\section*{Appendix: Madelung-shifted levels and the gap of an ionic crystal}

\subsection*{1. Premises and conventions}

The crystal consists of equal numbers of cations $M^{+}$ and anions $X^{-}$ in the CsCl structure. Its cubic lattice constant is $a$. The cations occupy the corners of the cubes and the anions their centres, so each sublattice is simple cubic with spacing $a$, and the distance between nearest unlike ions is
\begin{equation}
d=\frac{\sqrt3}{2}\,a .
\label{spacing}
\end{equation}
The elementary charge is $e>0$, and SI units are used. The Coulomb energy of two elementary charges at the distance $d$ is abbreviated as
\begin{equation}
E_d=\frac{e^2}{4\pi\varepsilon_0 d}.
\label{Ed}
\end{equation}

Two properties of the free particles enter. The ionisation energy $I$ is the energy needed to remove an electron from the neutral atom $M$. The electron affinity $A$ is the energy needed to remove the extra electron from $X^{-}$; it is positive for a bound extra electron.

The derivation rests on the following premises.
\begin{enumerate}
\item Every ion, in each charge state considered, acts on the other ions as a point charge at its lattice site.
\item The nuclei stay at their sites when an electron is added, removed or transferred.
\item Short-range energies between ions do not change with their charge states.
\item The interior of the crystal carries no macroscopic electric field.
\item Electronic polarisation responds linearly to an added charge. It is left out at first and added in Section 5.
\item An added electron moves among the cations, and a hole among the anions, by hopping between nearest sites of the same sublattice. Hopping between the sublattices and spin--orbit coupling are left out.
\end{enumerate}

Let $U_0$ be the ground-state energy of the crystal, and let $U_{+}$ and $U_{-}$ be the lowest energies with one electron more and one electron fewer. The gap is defined by
\begin{equation}
E_{\rm gap}=U_{+}+U_{-}-2U_0 .
\label{gapdef}
\end{equation}
The added electron and the hole belong to two separate calculations in this definition, so no attraction between them is contained in $E_{\rm gap}$.

\subsection*{2. The site potentials and the Madelung constant}

Let $\varphi_c$ be the potential at a cation site due to all other ions, and $\varphi_a$ the same quantity at an anion site. The Madelung constant $\alpha$, referred to the nearest-neighbour distance $d$, is defined by
\begin{equation}
\varphi_c=-\frac{\alpha e}{4\pi\varepsilon_0 d},
\qquad
\varphi_a=+\frac{\alpha e}{4\pi\varepsilon_0 d}.
\label{potentials}
\end{equation}
One constant serves both sites, because a translation by half the body diagonal of the cube exchanges the sublattices and thereby reverses every charge.

The sum of $1/r$ over the ions converges only conditionally, so its meaning has to be fixed. Each term is multiplied by $e^{-sr^2}$ with $r$ in units of $a$, and $s\to0^{+}$ is taken after the summation. For $s>0$ the sum is the convolution of the periodic charge density with the kernel $e^{-sr^2}/r$. Its Fourier coefficient at zero wave vector vanishes because the cell is neutral, and the other coefficients tend to those of Poisson's equation. The limit is therefore the periodic potential with zero cell average. Under premise 4 the potential inside a finite crystal differs from it by a constant, which shifts $\varphi_c$ and $\varphi_a$ equally and cancels from the differences $\Delta_0$, $\Delta(r)$ and $E_{\rm gap}$ below.

With the definition (\ref{potentials}), unlike ions count positively and like ions negatively. In units of $a$, the like ions lie at $(n_1,n_2,n_3)$ with integer components, the origin excluded, and the unlike ions at $(n_1+\frac12,n_2+\frac12,n_3+\frac12)$. For each distance,
\begin{equation}
\frac{e^{-sr^2}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2(u^2+s)}\,du .
\label{gauss}
\end{equation}
For $s>0$ the lattice sum converges absolutely and may be exchanged with the integral. The three-dimensional sums of Gaussians then factorise into powers of
\begin{equation}
\theta_3(t)=\sum_{n=-\infty}^{\infty}e^{-tn^2},
\qquad
\theta_2(t)=\sum_{n=-\infty}^{\infty}e^{-t(n+1/2)^2}.
\label{theta}
\end{equation}
Subtracting the origin from the sum over like ions gives the integrand $G(u^2+s)$ with
\begin{equation}
G(t)=\theta_2(t)^3-\left[\theta_3(t)^3-1\right].
\label{G}
\end{equation}

The limit $s\to0$ requires the behaviour of $G$ at both ends. For large $t$, $G$ decays as $8e^{-3t/4}$, the contribution of the eight nearest neighbours. For small $t$, the Poisson summation formula gives
\begin{equation}
\theta_3(t)=\sqrt{\frac{\pi}{t}}\sum_{m=-\infty}^{\infty}e^{-\pi^2m^2/t},
\label{poisson3}
\end{equation}
\begin{equation}
\theta_2(t)=\sqrt{\frac{\pi}{t}}\sum_{m=-\infty}^{\infty}(-1)^m e^{-\pi^2m^2/t}.
\label{poisson2}
\end{equation}
The terms with $m=0$ cancel in $\theta_3^3-\theta_2^3$, and the remainder vanishes exponentially, so $G(t)\to1$ as $t\to0$. Hence $G$ is bounded and decays exponentially at large $t$, and dominated convergence allows $s=0$ under the integral. Since $\alpha$ is referred to $d$ and not to $a$, the factor $d/a=\sqrt3/2$ appears:
\begin{equation}
\alpha=\frac{\sqrt3}{2}\,\frac{2}{\sqrt\pi}\int_0^\infty G(u^2)\,du .
\label{alphaint}
\end{equation}
For evaluation the integral is divided at any $u_0>0$:
\begin{equation}
\int_0^\infty G\,du
=u_0-\int_0^{u_0}\left(\theta_3^3-\theta_2^3\right)du+\int_{u_0}^\infty G\,du .
\label{split}
\end{equation}
Here the theta functions have the argument $u^2$. The forms (\ref{poisson3}) and (\ref{poisson2}) serve below $u_0$, and the forms (\ref{theta}) above it. The result is
\begin{equation}
\alpha_{\rm CsCl}=1.7627.
\label{alphacscl}
\end{equation}

The rocksalt structure follows by the same steps. Its ions form one simple cubic lattice of spacing $d$ with the sign $(-1)^{n_1+n_2+n_3}$. Distances are now measured in units of $d$, and the alternating sum
\begin{equation}
\theta_4(t)=\sum_{n=-\infty}^{\infty}(-1)^n e^{-tn^2}
\label{theta4}
\end{equation}
replaces the other two:
\begin{equation}
\alpha_{\rm rocksalt}=\frac{2}{\sqrt\pi}\int_0^\infty\left[1-\theta_4(u^2)^3\right]du=1.7476.
\label{alphanacl}
\end{equation}
A translation by $d$ along a cube axis reverses all charges in this structure, so (\ref{potentials}) holds there as well. Sections 3 and 4 apply to both structures, each with its own $\alpha$ and $d$.

\subsection*{3. The separation of the band centres}

Let ion $i$ carry the charge $q_ie$, with integer $q_i$, and let $w_i(q_i)$ be its internal energy. By premises 1 to 3, the part of the energy that depends on the charge states is
\begin{equation}
U=\sum_i w_i(q_i)+\frac12\sum_{i\ne j}\frac{q_iq_je^2}{4\pi\varepsilon_0r_{ij}} .
\label{U}
\end{equation}
If the charges change by $\delta q_i e$, the Coulomb part changes by
\begin{equation}
\delta U_{\rm C}=\sum_i \delta q_i\,e\varphi_i
+\frac12\sum_{i\ne j}\frac{\delta q_i\,\delta q_j\,e^2}{4\pi\varepsilon_0r_{ij}},
\label{dU}
\end{equation}
where $\varphi_i$ is the site potential before the change. The first term carries no factor $\frac12$ because the double sum is symmetric in $i$ and $j$.

\emph{Added electron.} An electron placed on one cation turns $M^{+}$ into $M$. The internal energy changes by $-I$. One charge changes, with $\delta q=-1$, so the second term of (\ref{dU}) is absent and the first is $-e\varphi_c=+\alpha E_d$. The level of the added electron is
\begin{equation}
\epsilon_c=-I+\alpha E_d .
\label{ec}
\end{equation}
The surrounding anions raise the cation level.

\emph{Removed electron.} An electron taken from one anion turns $X^{-}$ into $X$. The internal energy changes by $+A$. Now $\delta q=+1$, and the Coulomb part changes by $+e\varphi_a=+\alpha E_d$. The removal costs $A+\alpha E_d$. An electron level is the negative of the removal energy, so
\begin{equation}
\epsilon_v=-A-\alpha E_d .
\label{ev}
\end{equation}
The surrounding cations lower the anion level.

The difference of the two levels is
\begin{equation}
\Delta_0=\epsilon_c-\epsilon_v=A-I+2\alpha\,\frac{e^2}{4\pi\varepsilon_0d}.
\label{Delta0}
\end{equation}
The factor 2 arises because the Madelung potential acts with opposite signs on the two sublattices. For free ions at infinite distance the separation is $A-I$. If $A<I$, this is negative, and an electron would pass from $X^{-}$ to $M^{+}$ with a gain of energy. In the crystal the order of the levels is $\epsilon_c>\epsilon_v$ when $2\alpha E_d>I-A$.

Section 6 shows that the levels, shifted by polarisation, are the mean energies of the bands that hopping produces. Without polarisation, $\Delta_0$ is therefore the separation of the band centres.

\subsection*{4. Transfer of an electron to a cation at a given distance}

Let an electron now pass from an anion to a cation at the distance $r$ within the same crystal. Two charges change, with $\delta q=+1$ on the anion and $\delta q=-1$ on the cation. The linear terms of (\ref{dU}) add up to $2\alpha E_d$ as before. The second term contains the pair twice, which cancels the factor $\frac12$, and contributes $-e^2/(4\pi\varepsilon_0r)$. The excitation energy for unpolarised ions is therefore
\begin{equation}
\Delta(r)=A-I+2\alpha E_d-\frac{e^2}{4\pi\varepsilon_0r}.
\label{Deltar}
\end{equation}
The last term is the attraction between the transferred electron and the hole it leaves. It is largest for nearest neighbours, $r=d$, where
\begin{equation}
\Delta(d)=A-I+(2\alpha-1)\,\frac{e^2}{4\pi\varepsilon_0d}.
\label{CT}
\end{equation}
For $r\to\infty$ the attraction vanishes and $\Delta(r)\to\Delta_0$. Equation (\ref{CT}) thus gives the energy of a localised neutral excitation, whereas the gap (\ref{gapdef}) refers to the unbound pair and starts from $\Delta_0$.

\subsection*{5. Electronic polarisation}

An added charge $q=\pm e$ polarises the electron shells of the other ions. In the perfect crystal the electric field at each ion site vanishes by the cubic symmetry of the site, so the point ions induce no dipoles before the charge is added. The response is modelled by a continuum with the high-frequency dielectric constant $\varepsilon_\infty$ outside a sphere of radius $R$ centred on the charged site. The high-frequency constant applies because the nuclei are fixed by premise 2.

The displacement at the distance $r$ is $D=q/(4\pi r^2)$, and outside the sphere the electric field is $D/(\varepsilon_0\varepsilon_\infty)$. The polarisation is $D(1-1/\varepsilon_\infty)$. It has no divergence for $r>R$, so the bound charge sits on the surface of the sphere, with the total amount $-q(1-1/\varepsilon_\infty)$. The compensating bound charge on the distant outer boundary adds nothing to the potential in the limit of infinite size. At the centre the induced potential is
\begin{equation}
\varphi_{\rm ind}=-\frac{q}{4\pi\varepsilon_0R}\left(1-\frac1{\varepsilon_\infty}\right).
\label{phiind}
\end{equation}
If the charge is built up as $\lambda q$ with $\lambda$ from 0 to 1, the induced potential is $\lambda\varphi_{\rm ind}$, and the work against it is $\int_0^1 q\lambda\varphi_{\rm ind}\,d\lambda=\frac12q\varphi_{\rm ind}$. The energy is lowered by
\begin{equation}
P=\frac{e^2}{8\pi\varepsilon_0R}\left(1-\frac1{\varepsilon_\infty}\right).
\label{P}
\end{equation}
This is positive for $\varepsilon_\infty>1$ and has the same form for either sign of the charge. Let $P_e$ and $P_h$ be the values for the electron and the hole, each with its own radius. The energy for adding an electron falls by $P_e$, and the energy for removing one falls by $P_h$:
\begin{equation}
\tilde\epsilon_c=\epsilon_c-P_e,
\qquad
\tilde\epsilon_v=\epsilon_v+P_h .
\label{shifted}
\end{equation}
The levels approach each other by $P_e+P_h$.

This sum belongs to separated carriers. For a pair at a distance $r$ large compared with both radii, the potential of the electron at the hole has the induced part $+(e/4\pi\varepsilon_0r)(1-1/\varepsilon_\infty)$. Its product with the hole charge $+e$ adds to the bare attraction in (\ref{Deltar}):
\begin{equation}
-\frac{e^2}{4\pi\varepsilon_0r}+\frac{e^2}{4\pi\varepsilon_0r}\left(1-\frac1{\varepsilon_\infty}\right)
=-\frac{e^2}{4\pi\varepsilon_0\varepsilon_\infty r}.
\label{screened}
\end{equation}
Polarisation thus lowers the two levels' separation and also weakens the attraction within the pair. Subtracting $P_e+P_h$ from the neighbour energy (\ref{CT}) would retain the first effect and omit the second.

\subsection*{6. Bandwidths and the gap}

The polarisation is taken to follow the carrier, so that it shifts every site of a sublattice equally. The hopping amplitudes below are those of the carrier with its polarisation.

\emph{Conduction band.} Each cation contributes one $s$-like Wannier function. These functions are orthonormal, with the diagonal energy $\tilde\epsilon_c$ and the amplitude $-t_c$, $t_c>0$, to each of the six nearest cations at distance $a$. A Bloch sum with wave vector ${\bf k}$ acquires the phase $e^{\pm ik_ja}$ from the two neighbours along axis $j$, which gives
\begin{equation}
E_c({\bf k})=\tilde\epsilon_c-2t_c\left(\cos k_xa+\cos k_ya+\cos k_za\right).
\label{cond}
\end{equation}
Each cosine averages to zero over the Brillouin zone, so the mean energy of the band is $\tilde\epsilon_c$. The minimum lies at ${\bf k}=0$, at $6t_c$ below the centre. The maximum lies equally far above it, and the half-width is
\begin{equation}
\frac{W_c}{2}=6t_c .
\label{Wc}
\end{equation}

\emph{Valence bands.} Each anion contributes three $p$-like Wannier functions with the diagonal energy $\tilde\epsilon_v$. Between nearest anions, functions pointing along the connecting line have the amplitude $+t_\sigma$, and parallel functions perpendicular to it have $-t_\pi$, with $t_\sigma,t_\pi>0$. The amplitude between different $p$ functions vanishes: a mirror plane containing the connecting line always exists under which one of them is odd and the other even. The three bands separate, and the band of the $p_x$ functions is
\begin{equation}
E_x({\bf k})=\tilde\epsilon_v+2t_\sigma\cos k_xa-2t_\pi\left(\cos k_ya+\cos k_za\right).
\label{val}
\end{equation}
The other two follow by permuting the axes. The mean energy is again the diagonal energy. The maximum of (\ref{val}) lies at $k_x=0$, $k_y=k_z=\pi/a$, and the half-width is
\begin{equation}
\frac{W_v}{2}=2t_\sigma+4t_\pi .
\label{Wv}
\end{equation}

The lowest state with an added electron has the energy $U_{+}=U_0+\tilde\epsilon_c-W_c/2$. The cheapest removal takes an electron from the top of the valence bands, so $U_{-}=U_0-(\tilde\epsilon_v+W_v/2)$. Insertion into (\ref{gapdef}), with (\ref{Delta0}) and (\ref{shifted}), gives
\begin{equation}
E_{\rm gap}=A-I+\frac{2\alpha e^2}{4\pi\varepsilon_0d}-P_e-P_h-\frac{W_c+W_v}{2}.
\label{gap}
\end{equation}
The model describes an insulator when the right-hand side is positive. Polarisation and band formation both reduce the gap below the separation $\Delta_0$ of the unpolarised levels.

\subsection*{7. Numerical illustration: a model crystal with the spacing of CsCl}

The lattice constant of CsCl is $a=4.123$~\AA{} at 300~K (compiled value, Wikipedia), and its high-frequency dielectric constant is $\varepsilon_\infty=2.63$ (compiled value, Pishtshev 2010, temperature not stated). Equations (\ref{spacing}) and (\ref{Ed}) give $d=3.571$~\AA{} and $E_d=4.033$~eV. With (\ref{alphacscl}), the Madelung term is $2\alpha E_d=14.217$~eV.

The remaining parameters are assumed and define a model crystal: $A=3.6$~eV, $I=3.9$~eV, a common cavity radius $R=2$~\AA{} for electron and hole, and the amplitudes $t_c=0.1$~eV, $t_\sigma=0.1$~eV and $t_\pi=0.02$~eV. The radius is smaller than $d$, so the nearest neighbours of the charged site lie in the polarisable region.

For unpolarised ions, the separation of the band centres (\ref{Delta0}) and the nearest-neighbour excitation energy (\ref{CT}) are
\begin{equation}
\Delta_0=13.917\ {\rm eV},
\qquad
\Delta(d)=9.884\ {\rm eV}.
\end{equation}
Equation (\ref{P}) gives $P_e=P_h=2.231$~eV. The half-widths (\ref{Wc}) and (\ref{Wv}) are 0.600~eV and 0.280~eV. In this model polarisation lowers the gap by more than the two half-widths together. Equation (\ref{gap}) then yields the gap of the model crystal,
\begin{equation}
E_{\rm gap}=8.575\ {\rm eV}.
\end{equation}

How strongly does the gap of the model crystal depend on the assumed cavity radius? The plot shows (\ref{gap}) against the common radius $R$ of electron and hole, with $a$, $\varepsilon_\infty$, $A$, $I$ and the hopping amplitudes fixed at the values above; the horizontal line at 13.037 eV is the gap without polarisation, and the vertical line marks $R=2$ Å. The gap grows with $R$, most steeply at small radii, and stays below the unpolarised value throughout the range shown.

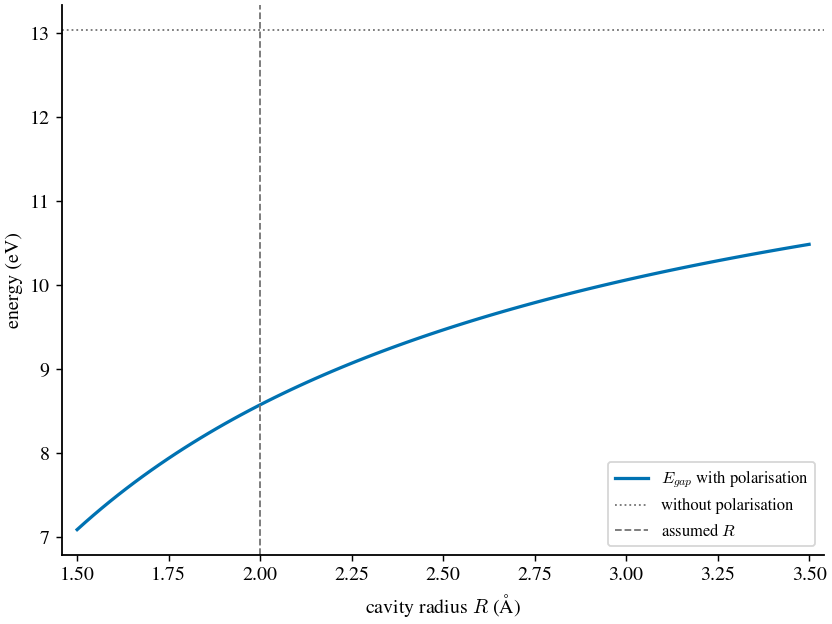

